\section{Residual wavefront after optimal linear compensation}

A projection lens has $p$ independent adjusters, and its aberrations differ at random from one lens to the next. This appendix derives the mean-square wavefront error that remains when the adjusters of each lens are set by least squares.

\subsection{Premises and conventions}

The wavefront error $W$ is a length, measured from the reference sphere of each image point. It is a function of pupil and field coordinates, and its pupil mean (piston) is subtracted at every field point. Angle brackets $\langle\cdot\rangle$ denote a normalised average with positive weight over pupil and field. The letter $\mathrm{E}$ denotes the mean over the ensemble of lenses. Vectors are columns, a superscript $T$ denotes the transpose, $I$ is the identity matrix, and $|v|^2=v^Tv$. Four premises are used.

\textit{(i) Finite span.} Every wavefront considered is a combination of $M$ real modes that are orthonormal under the average:
\begin{equation}
W=\sum_{m=1}^{M}a_m\varphi_m,\qquad \langle\varphi_m\varphi_n\rangle=\delta_{mn}.
\label{eq:modes}
\end{equation}

\textit{(ii) Linear response.} Adjuster settings $x=(x_1,\dots,x_p)^T$ change the coefficient vector $a=(a_1,\dots,a_M)^T$ to
\begin{equation}
a(x)=a+Sx,\qquad S_{mk}=\frac{\partial a_m}{\partial x_k}.
\label{eq:response}
\end{equation}
The sensitivity matrix $S$ has $M$ rows and $p\le M$ columns and is the same for all lenses of the ensemble. The adjusters are independent in the sense that the columns of $S$ are linearly independent.

\textit{(iii) Random aberrations.} Before correction the coefficients have zero mean and a finite covariance matrix,
\begin{equation}
\mathrm{E}[a]=0,\qquad C=\mathrm{E}[aa^T].
\label{eq:cov}
\end{equation}

\textit{(iv) Free and informed adjustment.} The vector $a$ of each lens is known without error when its adjusters are set, and $x$ may take any value in $\mathbb{R}^p$.

\subsection{The quantity to be minimised}

Inserting the expansion \eqref{eq:modes} into the mean-square wavefront error gives
\begin{equation}
\langle W^2\rangle=\sum_{m,n}a_ma_n\langle\varphi_m\varphi_n\rangle=\sum_m a_m^2=|a|^2 .
\label{eq:parseval}
\end{equation}
Orthonormality removes the cross terms. With the adjusters set to $x$, the mean-square error of one lens is therefore
\begin{equation}
J(x)=|a+Sx|^2 .
\label{eq:merit}
\end{equation}

\subsection{Least-squares setting of the adjusters}

Define $G=S^TS$. For any non-zero $v\in\mathbb{R}^p$,
\begin{equation}
v^TGv=|Sv|^2>0,
\label{eq:posdef}
\end{equation}
because linear independence of the columns of $S$ excludes $Sv=0$. Hence $G$ is symmetric and positive definite, and $G^{-1}$ exists. This permits the definitions
\begin{equation}
K=G^{-1}S^T,\qquad x^\ast=-Ka,\qquad r=a+Sx^\ast .
\label{eq:xstar}
\end{equation}
The vector $r$ is orthogonal to every column of $S$, since
\begin{equation}
S^Tr=S^Ta-S^TS\,G^{-1}S^Ta=S^Ta-S^Ta=0 .
\label{eq:normal}
\end{equation}
Any other setting can be written as $x=x^\ast+y$. Then $a+Sx=r+Sy$, and
\begin{equation}
J(x^\ast+y)=|r|^2+2y^TS^Tr+|Sy|^2=|r|^2+y^TGy .
\label{eq:square}
\end{equation}
The middle term vanishes by \eqref{eq:normal}. By \eqref{eq:posdef} the last term is positive unless $y=0$. Thus $x^\ast$ is the unique minimiser of $J$, and the minimum is $|r|^2$.

\subsection{The projection matrix}

Substitution of $x^\ast$ into $r$ gives
\begin{equation}
r=(I-Q)a,\qquad Q=SG^{-1}S^T=S(S^TS)^{-1}S^T .
\label{eq:Q}
\end{equation}
The matrix $Q$ is symmetric because $G^{-1}$ is symmetric. It is also idempotent:
\begin{equation}
Q^2=SG^{-1}(S^TS)G^{-1}S^T=SG^{-1}S^T=Q .
\label{eq:idem}
\end{equation}
It follows that $(I-Q)^T(I-Q)=I-2Q+Q^2=I-Q$, and the minimum for one lens becomes
\begin{equation}
|r|^2=a^T(I-Q)a .
\label{eq:onelens}
\end{equation}
Since $QS=S$, the matrix $Q$ leaves every adjuster response unchanged. It maps to zero every vector orthogonal to all columns of $S$. It is therefore the orthogonal projector onto the space of correctable wavefronts. Cyclic permutation under the trace gives the dimension of that space:
\begin{equation}
\mathrm{tr}\,Q=\mathrm{tr}\bigl(G^{-1}S^TS\bigr)=\mathrm{tr}\,I_p=p ,
\label{eq:trace}
\end{equation}
where $I_p$ is the $p\times p$ identity.

The units and gearing of the adjusters do not enter $Q$. If new settings $x'$ are defined by $x=Tx'$ with an invertible $p\times p$ matrix $T$, the sensitivity matrix becomes $ST$, and
\begin{equation}
ST(T^TGT)^{-1}T^TS^T=ST\,T^{-1}G^{-1}(T^T)^{-1}T^TS^T=Q .
\label{eq:gear}
\end{equation}

\subsection{Mean over the ensemble}

A scalar equals its own trace, so \eqref{eq:onelens} can be written as $|r|^2=\mathrm{tr}[(I-Q)aa^T]$. The matrix $I-Q$ is fixed by premise (ii), and the trace is linear. The ensemble mean therefore acts on $aa^T$ alone:
\begin{equation}
\mathrm{E}|r|^2=\mathrm{tr}\bigl[(I-Q)C\bigr]=\mathrm{tr}\,C-\mathrm{tr}(QC).
\label{eq:main}
\end{equation}
This is the mean-square error after optimal linear compensation. The derivation uses the second moments of $a$ and no further property of its distribution. The first term, $\mathrm{tr}\,C=\mathrm{E}|a|^2$, is the mean-square error before correction. The subtracted term is the mean-square error removed, because
\begin{equation}
\mathrm{tr}(QC)=\mathrm{E}[a^TQa]=\mathrm{E}|Qa|^2\ge 0 .
\label{eq:removed}
\end{equation}
The zero mean enters through $\mathrm{E}[aa^T]=C$. For a mean vector $\mu$ the same steps give $\mathrm{tr}[(I-Q)(C+\mu\mu^T)]$, where $C$ is then the covariance about $\mu$.

\subsection{Equal and uncorrelated modes}

Let all coefficients have the same variance $\sigma^2$ and no mutual correlation, so that $C=\sigma^2I$. Define the rms errors before and after correction as $w_0=\sqrt{\mathrm{E}|a|^2}$ and $w=\sqrt{\mathrm{E}|r|^2}$. Equations \eqref{eq:trace} and \eqref{eq:main} give
\begin{equation}
w_0^2=M\sigma^2,\qquad w^2=\sigma^2(M-\mathrm{tr}\,Q)=(M-p)\sigma^2 ,
\label{eq:equal}
\end{equation}
and hence
\begin{equation}
\frac{w}{w_0}=\sqrt{1-\frac{p}{M}} .
\label{eq:ratio}
\end{equation}
The rms error is multiplied by this factor. The entries of $S$ have dropped out: under these premises, any $p$ independent adjusters give the same ensemble rms.

\subsection{Limits for a general covariance}

For unequal variances the residual depends on which wavefronts the adjusters can produce. Let $\lambda_1\ge\lambda_2\ge\dots\ge\lambda_M\ge0$ be the eigenvalues of $C$, with orthonormal eigenvectors $u_i$. Then
\begin{equation}
\mathrm{tr}(QC)=\sum_{i=1}^{M}\lambda_iq_i,\qquad q_i=u_i^TQu_i=|Qu_i|^2 .
\label{eq:weights}
\end{equation}
A projection does not lengthen a vector, so $0\le q_i\le1$. The weights add up to $\mathrm{tr}\,Q=p$. The difference between the sum of the $p$ largest eigenvalues and $\mathrm{tr}(QC)$ satisfies
\begin{align}
\sum_{i\le p}\lambda_i-\sum_{i}\lambda_iq_i
&=\sum_{i\le p}\lambda_i(1-q_i)-\sum_{i>p}\lambda_iq_i\nonumber\\
&\ge\lambda_p\Bigl[\sum_{i\le p}(1-q_i)-\sum_{i>p}q_i\Bigr]=\lambda_p\Bigl[p-\sum_iq_i\Bigr]=0 .
\label{eq:fan}
\end{align}
The inequality holds because $\lambda_i\ge\lambda_p$ in the first sum and $\lambda_i\le\lambda_p$ in the second, while $1-q_i$ and $q_i$ are non-negative. The signs of the eigenvalues are not used. The same argument applied to $-C$ therefore shows that $\mathrm{tr}(QC)$ is at least the sum of the $p$ smallest eigenvalues. Subtracting both limits from $\mathrm{tr}\,C$ gives
\begin{equation}
\sum_{i=p+1}^{M}\lambda_i\;\le\;\mathrm{E}|r|^2\;\le\;\sum_{i=1}^{M-p}\lambda_i .
\label{eq:bounds}
\end{equation}
The lower limit is reached when the columns of $S$ span $u_1,\dots,u_p$, because then $q_i=1$ for $i\le p$ and $q_i=0$ otherwise. For $C=\sigma^2I$ both limits equal $(M-p)\sigma^2$, in agreement with \eqref{eq:equal}.

A related case arises when some modes are orthogonal to every adjuster response. Order the modes so that these come last. Their rows of $S$ vanish, and with $S_1$ denoting the remaining rows,
\begin{equation}
S=\begin{pmatrix}S_1\\0\end{pmatrix},\qquad
Q=\begin{pmatrix}Q_1&0\\0&0\end{pmatrix},\qquad
\mathrm{E}|r|^2=\mathrm{tr}[(I-Q_1)C_{11}]+\mathrm{tr}\,C_{22}.
\label{eq:blocks}
\end{equation}
Here $Q_1=S_1(S_1^TS_1)^{-1}S_1^T$, and $C_{11}$ and $C_{22}$ are the diagonal blocks of $C$. The unreachable modes keep their full variance, and correlations between the two groups do not affect the result.

\subsection{Required adjuster travel}

The optimal settings $x^\ast=-Ka$ have zero mean and covariance
\begin{equation}
\mathrm{E}[x^\ast x^{\ast T}]=KCK^T .
\label{eq:travel}
\end{equation}
For $C=\sigma^2I$ this becomes $\sigma^2G^{-1}S^TSG^{-1}=\sigma^2G^{-1}$. The rms setting of adjuster $k$ is then $\sigma\sqrt{(G^{-1})_{kk}}$. Unlike the factor \eqref{eq:ratio}, it depends on the sensitivities.

\subsection{Numerical illustration: five axially movable elements}

Consider a model projection lens of an ArF scanner in which $p=5$ elements move along the optical axis. The mask and wafer planes are held fixed. The random errors of the lens are taken to be rotationally symmetric, such as errors of axial thickness and spacing. Axial motion preserves this symmetry.

The image field is modelled as a narrow slit centred on the axis. Let $t\in[-1,1]$ be the position along the slit in units of its half-length, $\rho\in[0,1]$ the normalised pupil radius, and $\theta$ the pupil angle from the slit direction. The average is
\begin{equation}
\langle f\rangle=\frac{1}{2\pi}\int_{-1}^{1}dt\int_0^{2\pi}d\theta\int_0^1 f\,\rho\,d\rho .
\label{eq:average}
\end{equation}
A joint rotation or reflection of pupil and field leaves the wavefront of a symmetric lens unchanged. A smooth $W$ is thus a function of $\rho^2$, $t^2$ and $t\rho\cos\theta$. The model retains $M=8$ modes of this kind, built from
\begin{align}
D&=\sqrt3\,(2\rho^2-1), & P_2&=\tfrac12(3t^2-1), & P_3&=\tfrac12(5t^3-3t).
\label{eq:poly}
\end{align}
They are orthonormal under \eqref{eq:average}:
\begin{align}
\varphi_1&=D, & \varphi_2&=\sqrt5\,P_2D,\nonumber\\
\varphi_3&=\sqrt5\,(6\rho^4-6\rho^2+1), & \varphi_4&=\sqrt7\,(20\rho^6-30\rho^4+12\rho^2-1),\nonumber\\
\varphi_5&=2\sqrt3\,t\rho\cos\theta, & \varphi_6&=2\sqrt7\,P_3\,\rho\cos\theta,\nonumber\\
\varphi_7&=\sqrt{24}\,t(3\rho^3-2\rho)\cos\theta, & \varphi_8&=\sqrt{30}\,t^2\rho^2\cos2\theta .
\label{eq:eight}
\end{align}
In order, they describe defocus, field curvature, primary and secondary spherical aberration, magnification error, distortion, coma linear in the field, and astigmatism quadratic in the field.

Each setting $x_k$ counts the axial displacement of element $k$ in steps of 1~$\mu$m, so the entries of $S$ are lengths. The table lists the assumed entries in nm, together with assumed standard deviations $\tau_m$ in nm that serve for a second covariance below. The last column contains the diagonal elements of $Q$ calculated from \eqref{eq:Q}.

\begin{center}
\begin{tabular}{lrrrrrrr}
mode & $S_{m1}$ & $S_{m2}$ & $S_{m3}$ & $S_{m4}$ & $S_{m5}$ & $\tau_m$ & $Q_{mm}$\\
\hline
\multicolumn{8}{l}{Modes independent of $\theta$ (assumed $S_{mk}$ and $\tau_m$)}\\
1 defocus & $6$ & $-4$ & $3$ & $2$ & $-5$ & 4 & 0.816\\
2 field curvature & $1$ & $2$ & $-1$ & $3$ & $1$ & 1 & 0.481\\
3 primary spherical & $2$ & $1$ & $5$ & $-2$ & $1$ & 2 & 0.809\\
4 secondary spherical & $0$ & $1$ & $1$ & $-1$ & $0$ & 1 & 0.107\\
\multicolumn{8}{l}{Modes dependent on $\theta$ (assumed $S_{mk}$ and $\tau_m$)}\\
5 magnification & $-3$ & $5$ & $2$ & $1$ & $4$ & 2 & 0.725\\
6 distortion & $1$ & $-1$ & $0$ & $2$ & $2$ & 1 & 0.890\\
7 coma & $4$ & $3$ & $-2$ & $-1$ & $1$ & 2 & 0.928\\
8 astigmatism & $1$ & $0$ & $1$ & $2$ & $-1$ & 1 & 0.243
\end{tabular}
\end{center}

The determinant of $S^TS$ is positive for these entries, so the five adjusters are independent.

First let the eight coefficients be uncorrelated with an assumed common standard deviation $\sigma=2$~nm. The rms errors before and after correction are
\begin{equation}
w_0=\sqrt8\,\sigma=5.66\ \mathrm{nm},\qquad
w=\sqrt3\,\sigma=3.46\ \mathrm{nm},
\label{eq:numbers}
\end{equation}
and their ratio is $\sqrt{1-5/8}=0.612$. By \eqref{eq:travel}, the rms displacements of elements 1 to 5 are 0.322, 0.495, 0.310, 0.389 and 0.608~$\mu$m.

Now keep the coefficients uncorrelated but give them the standard deviations $\tau_m$ of the table. The sum of their variances is the same as before, so $w_0$ is unchanged. For a diagonal covariance, \eqref{eq:main} reduces to
\begin{equation}
w=\Bigl[\sum_{m=1}^{8}\tau_m^2(1-Q_{mm})\Bigr]^{1/2}=2.72\ \mathrm{nm}.
\label{eq:unequal}
\end{equation}
The limits \eqref{eq:bounds} for this covariance are 1.73 and 4.90~nm. The residual is smaller than for equal variances because more of the variance lies in wavefronts that the five elements can correct.

A single adjuster at the lower limit leaves the same rms error, 4 nm, as seven adjusters at the upper limit. The figure shows both limits for the standard deviations $\tau_m$ against the number $p$ of independent adjusters, with $M=8$ and $w_0=5.66$ nm held fixed, and the residual of the five elements at $p=5$. The line for equal variances, with $\sigma=2$ nm, runs between the limits and has a meaning only at integer $p$.

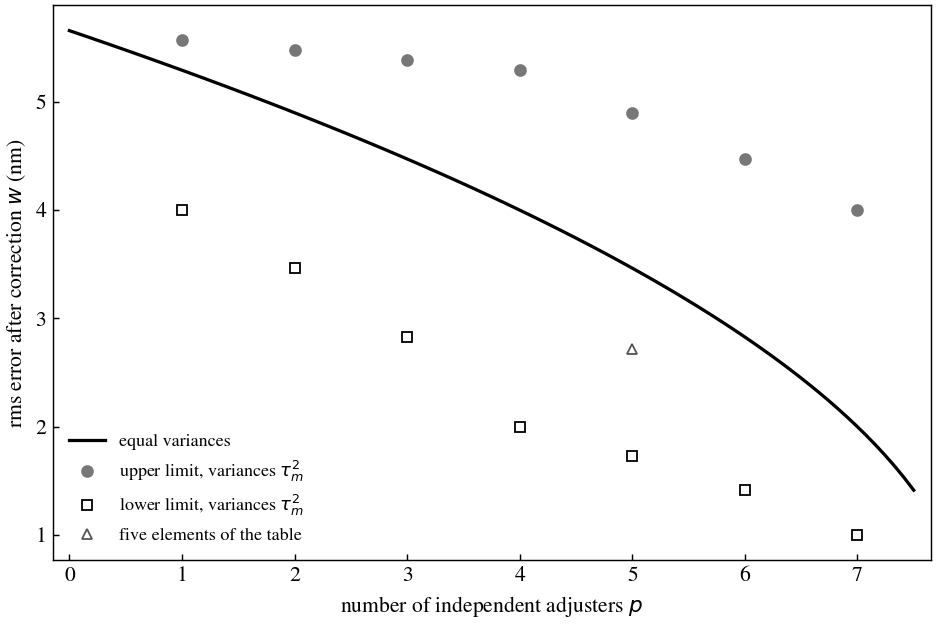

